\section*{Non-paraxial depth of focus of a three-beam grating image}

\subsection*{Statement}

A line grating of pitch $p$ is imaged with on-axis coherent light of vacuum wavelength $\lambda$ into a medium of refractive index $n$. The image is formed by the diffraction orders $0$ and $\pm1$. If the optical path error between the zero order and the first orders may reach $\lambda/4$ on either side of best focus, the total depth of focus is
\begin{equation}\label{eq:result}
D=\frac{\lambda}{2n\,(1-\cos\theta)},\qquad \sin\theta=\frac{\lambda}{np},
\end{equation}
where $\theta$ is the angle between a first order and the optical axis in the medium. An equivalent form is
\begin{equation}\label{eq:result2}
D=D_0\,\frac{1+\cos\theta}{2},\qquad D_0=\frac{np^2}{\lambda}.
\end{equation}
The ratio $D/D_0$ tends to $1$ for large pitch. At finite pitch the paraxial value $D_0$ exceeds $D$ by a length between $\lambda/(4n)$ and $\lambda/(2n)$. At the two ends of the range $D$ the component of the intensity with period $p$ vanishes, and the image has period $p/2$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The light is monochromatic, with the time factor $e^{-i\omega t}$. The image space is homogeneous, isotropic, lossless, nonmagnetic and free of sources. The wavenumber in it is $k=2\pi n/\lambda$.
\item The coordinate $z$ runs along the optical axis in the direction of propagation, $x$ runs across the lines and $y$ along them. The grating is infinite, nothing depends on $y$, and no wave travels back towards the lens. The pitch $p$ is measured in the image, and $K=2\pi/p$.
\item The electric field points along the lines (TE polarisation) and has the complex amplitude $E(x,z)$. The intensity is defined as $I=|E|^2$, which is proportional to the time-averaged electric energy density.
\item The grating is illuminated by a single plane wave along the axis, so that $E$ has period $p$ in $x$. The lens has a numerical aperture $\mathrm{NA}<n$. It passes a plane wave that makes an angle $\vartheta$ with the axis in the image space if $n|\sin\vartheta|\le\mathrm{NA}$, and blocks it otherwise. The aperture satisfies
\begin{equation}\label{eq:aperture}
\frac{\lambda}{p}<\mathrm{NA}<\frac{2\lambda}{p}.
\end{equation}
\item Grating and lens are symmetric about $x=0$, so the two first orders arrive with equal amplitudes. Best focus, $z=0$, is a plane in which all three waves are in phase at $x=0$. With a suitable overall phase, their amplitudes there are real and positive: $a_0$ for the zero order and $a_1$ for each first order. Their ratio is $r=a_1/a_0$.
\item The total depth of focus is the full length of the interval of $z$, counted on both sides of best focus, in which the magnitude of the path error does not exceed the allowed value.
\end{enumerate}

\subsection*{Derivation}

\paragraph{Step 1: the three waves.}
A field directed along $y$ and independent of $y$ has zero divergence. Under premises 1 to 3, Maxwell's equations therefore reduce to the Helmholtz equation
\begin{equation}\label{eq:helmholtz}
\frac{\partial^2E}{\partial x^2}+\frac{\partial^2E}{\partial z^2}+k^2E=0 .
\end{equation}
Because $E$ is periodic in $x$, it has a Fourier series $E=\sum_m A_m(z)\,e^{imKx}$ over the integers $m$. The functions $e^{imKx}$ are linearly independent, so each coefficient obeys its own equation,
\begin{equation}\label{eq:mode}
\frac{d^2A_m}{dz^2}+\left(k^2-m^2K^2\right)A_m=0 .
\end{equation}
For $|m|K<k$, the solution that travels towards increasing $z$ is
\begin{equation}\label{eq:modesol}
A_m(z)=A_m(0)\exp\!\left(iz\sqrt{k^2-m^2K^2}\right).
\end{equation}
Order $m$ is thus a plane wave whose wave vector has length $k$ and transverse component $mK$. Its angle $\theta_m$ with the axis is given by
\begin{equation}\label{eq:grating}
\sin\theta_m=\frac{mK}{k}=\frac{m\lambda}{np},
\end{equation}
and its axial wavenumber is $k\cos\theta_m$. The lens passes it if $|m|\lambda/p\le\mathrm{NA}$. By condition~(\ref{eq:aperture}) this holds for $m=0,\pm1$ and fails for $|m|\ge2$. Since $\lambda/p<\mathrm{NA}<n$, the angle $\theta=\theta_1$ lies strictly between $0$ and $\pi/2$. Adding the three waves with the amplitudes of premise 5 gives
\begin{equation}\label{eq:field}
E(x,z)=a_0\,e^{ikz}+2a_1\cos(Kx)\,e^{ikz\cos\theta}.
\end{equation}

\paragraph{Step 2: the path error.}
Taking the phase factor of the zero order out of Eq.~(\ref{eq:field}) leaves
\begin{equation}\label{eq:phase}
E=e^{ikz}\left[a_0+2a_1\cos(Kx)\,e^{-i\phi}\right],\qquad \phi=kz\,(1-\cos\theta).
\end{equation}
The prefactor has modulus $1$, so defocus acts on the intensity through the single phase $\phi$. The two first orders have the same axial wavenumber and acquire no phase relative to each other. A phase of $2\pi$ corresponds to an optical path of one vacuum wavelength. The path error between the zero order and either first order is therefore
\begin{equation}\label{eq:path}
W(z)=\frac{\lambda}{2\pi}\,\phi=nz\,(1-\cos\theta).
\end{equation}

\paragraph{Step 3: the allowed range of focus.}
Let the allowed path error be $\varepsilon\lambda$, with $\varepsilon>0$. Since $1-\cos\theta$ is positive, the condition $|W|\le\varepsilon\lambda$ is equivalent to
\begin{equation}\label{eq:range}
|z|\le\frac{\varepsilon\lambda}{n\,(1-\cos\theta)} .
\end{equation}
This interval is symmetric about best focus, and its full length is
\begin{equation}\label{eq:general}
D_\varepsilon=\frac{2\varepsilon\lambda}{n\,(1-\cos\theta)} .
\end{equation}
Setting $\varepsilon=1/4$ gives Eq.~(\ref{eq:result}), with no expansion in $\theta$. The amplitudes do not enter, and the numerical aperture enters through the selection of the orders alone. In terms of $D$, Eqs.~(\ref{eq:general}) and~(\ref{eq:phase}) read
\begin{equation}\label{eq:scaled}
D_\varepsilon=4\varepsilon D,\qquad \phi=\frac{\pi z}{D}.
\end{equation}

\paragraph{Step 4: the limit of large pitch.}
The identity $(1-\cos\theta)(1+\cos\theta)=\sin^2\theta$ and Eq.~(\ref{eq:grating}) give
\begin{equation}\label{eq:identity}
\frac{1}{1-\cos\theta}=\frac{1+\cos\theta}{\sin^2\theta}=\frac{n^2p^2}{\lambda^2}\,(1+\cos\theta).
\end{equation}
Inserting this into Eq.~(\ref{eq:result}) gives Eq.~(\ref{eq:result2}). Now let $p$ grow at fixed $\lambda$ and $n$, with the aperture reduced so that condition~(\ref{eq:aperture}) continues to hold. Then $\cos\theta=\sqrt{1-\lambda^2/(np)^2}$ tends to $1$, and so does $D/D_0$. The same value $D_0$ results when $1-\cos\theta$ in Eq.~(\ref{eq:result}) is replaced by its paraxial form $\frac12\sin^2\theta$.

The error of that replacement follows in closed form. With $D_0=\lambda/(n\sin^2\theta)$, Eq.~(\ref{eq:result2}) yields
\begin{equation}\label{eq:difference}
D_0-D=\frac{\lambda}{n\sin^2\theta}\,\frac{1-\cos\theta}{2}=\frac{\lambda}{2n\,(1+\cos\theta)} .
\end{equation}
Because $0<\cos\theta<1$, this difference lies between $\lambda/(4n)$ and $\lambda/(2n)$, and it tends to $\lambda/(4n)$ for large pitch. Dividing by $D$ gives the relative excess
\begin{equation}\label{eq:relative}
\frac{D_0-D}{D}=\frac{1-\cos\theta}{1+\cos\theta}=\tan^2\frac{\theta}{2}.
\end{equation}

\paragraph{Step 5: the image at the ends of the range.}
The squared modulus of Eq.~(\ref{eq:phase}) is
\begin{equation}\label{eq:intensity}
\frac{I}{a_0^2}=1+4r\cos\phi\,\cos(Kx)+4r^2\cos^2(Kx).
\end{equation}
With $2\cos^2(Kx)=1+\cos(2Kx)$ it separates into harmonics:
\begin{equation}\label{eq:harmonics}
\frac{I}{a_0^2}=1+2r^2+4r\cos\phi\,\cos(Kx)+2r^2\cos(2Kx).
\end{equation}
The mean and the second harmonic are independent of focus. The fundamental, of period $p$, is proportional to $\cos\phi=\cos(\pi z/D)$. It is greatest at best focus and first vanishes at $z=\pm D/2$, where the remaining modulation has period $p/2$. This completes the proof of the statement.

The quarter-wave depth of focus is thus the distance between the two zeros of the fundamental that enclose best focus. Just beyond them the fundamental has the opposite sign. At $z=\pm D$ the best-focus image reappears, shifted by $p/2$, and the intensity repeats along the axis with period $2D$.

\subsection*{Consequence for the focus-exposure window}

As a further premise, take a threshold model of the resist: a point is exposed where $gI>a_0^2$, with $g$ the dose relative to its nominal value. Let $r<1$. At the nominal dose $g=1$, the sign of
\begin{equation}\label{eq:threshold}
\frac{I}{a_0^2}-1=4r\cos(Kx)\left[\cos\phi+r\cos(Kx)\right]
\end{equation}
decides whether a point is exposed. This expression vanishes at $x=\pm p/4$ for every $z$. For $|z|<D/2$, where $\cos\phi>0$, it is positive throughout $|x|<p/4$. The main exposed stripe therefore has the width $w=p/2$, independent of focus.

Its sensitivity to dose does depend on focus. The edge $x_e=w/2$ satisfies $gI(x_e)=a_0^2$, and differentiation gives $dx_e/d\ln g=-I/(\partial I/\partial x)$. At $x_e=p/4$, Eq.~(\ref{eq:intensity}) gives $I=a_0^2$ and $\partial I/\partial x=-4a_0^2rK\cos\phi$. Dividing by $x_e$ and using $Kp=2\pi$ leads to
\begin{equation}\label{eq:sensitivity}
S=\left.\frac{d\ln w}{d\ln g}\right|_{g=1}=\frac{1}{2\pi r\cos\phi},
\end{equation}
which grows without bound as $|z|$ approaches $D/2$.

Between the main stripes $\cos(Kx)$ is negative, so a point there stays unexposed as long as the bracket in Eq.~(\ref{eq:threshold}) is not negative. The bracket is smallest at $x=p/2$, where it equals $\cos\phi-r$. The whole gap therefore stays unexposed for $|\phi|\le\arccos r$, and an additional stripe appears at its centre when $|\phi|$ passes this value. By Eq.~(\ref{eq:scaled}), the corresponding path tolerance and total focus range are
\begin{equation}\label{eq:clean}
\varepsilon_c=\frac{\arccos r}{2\pi},\qquad D_c=\frac{2D}{\pi}\arccos r .
\end{equation}
For $0<r<1$ the range $D_c$ is shorter than $D$. At fixed $r$ it depends on wavelength, index and pitch in the same way as $D$.

\subsection*{Numerical illustration}

Consider dry i-line exposure with $\lambda=365$ nm and $n=1$, a pitch $p=900$ nm and $\mathrm{NA}=0.6$. Here $\lambda/p=0.406$ and $2\lambda/p=0.811$, so condition~(\ref{eq:aperture}) is met. The first orders travel at $\theta=23.9$ degrees to the axis, and $1-\cos\theta=0.08593$. Equation~(\ref{eq:result}) gives the total depth of focus
\begin{equation}\label{eq:number}
D=2124\ \mathrm{nm},
\end{equation}
that is, 1062 nm on either side of best focus. The paraxial value is $D_0=2219$ nm. It is too large by 95.3 nm, or 4.49\,\%, according to Eqs.~(\ref{eq:difference}) and~(\ref{eq:relative}).

For the threshold model, take an assumed amplitude ratio $r=0.6$. The gaps of this model image stay unexposed at nominal dose up to a path error of $\varepsilon_c=0.148$ wavelengths. This corresponds to a total focus range $D_c=1254$ nm, or 59.0\,\% of $D$. The dose sensitivity of the stripe width rises from $S=0.265$ at best focus to $S=0.442$ at the ends of that range.

The intensity profiles for $r=0.6$, drawn from the centre of a main stripe at $x=0$ to the centre of the gap at $x=p/2$, all meet the nominal-dose threshold $I=a_0^2$ at $x=p/4$, with a slope that flattens as defocus grows. The centre of the gap lies well below the threshold at best focus and just reaches it at $z=\pm D_c/2$. At $z=\pm D/2$ it is as bright as the main stripe, and the image has period $p/2$.

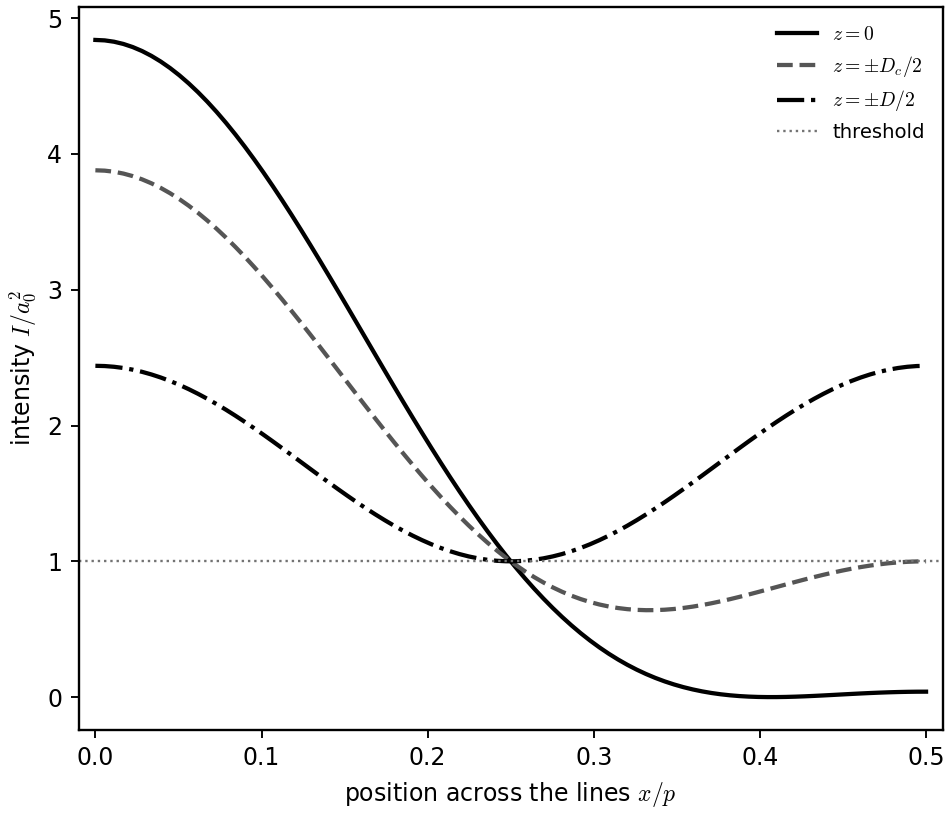

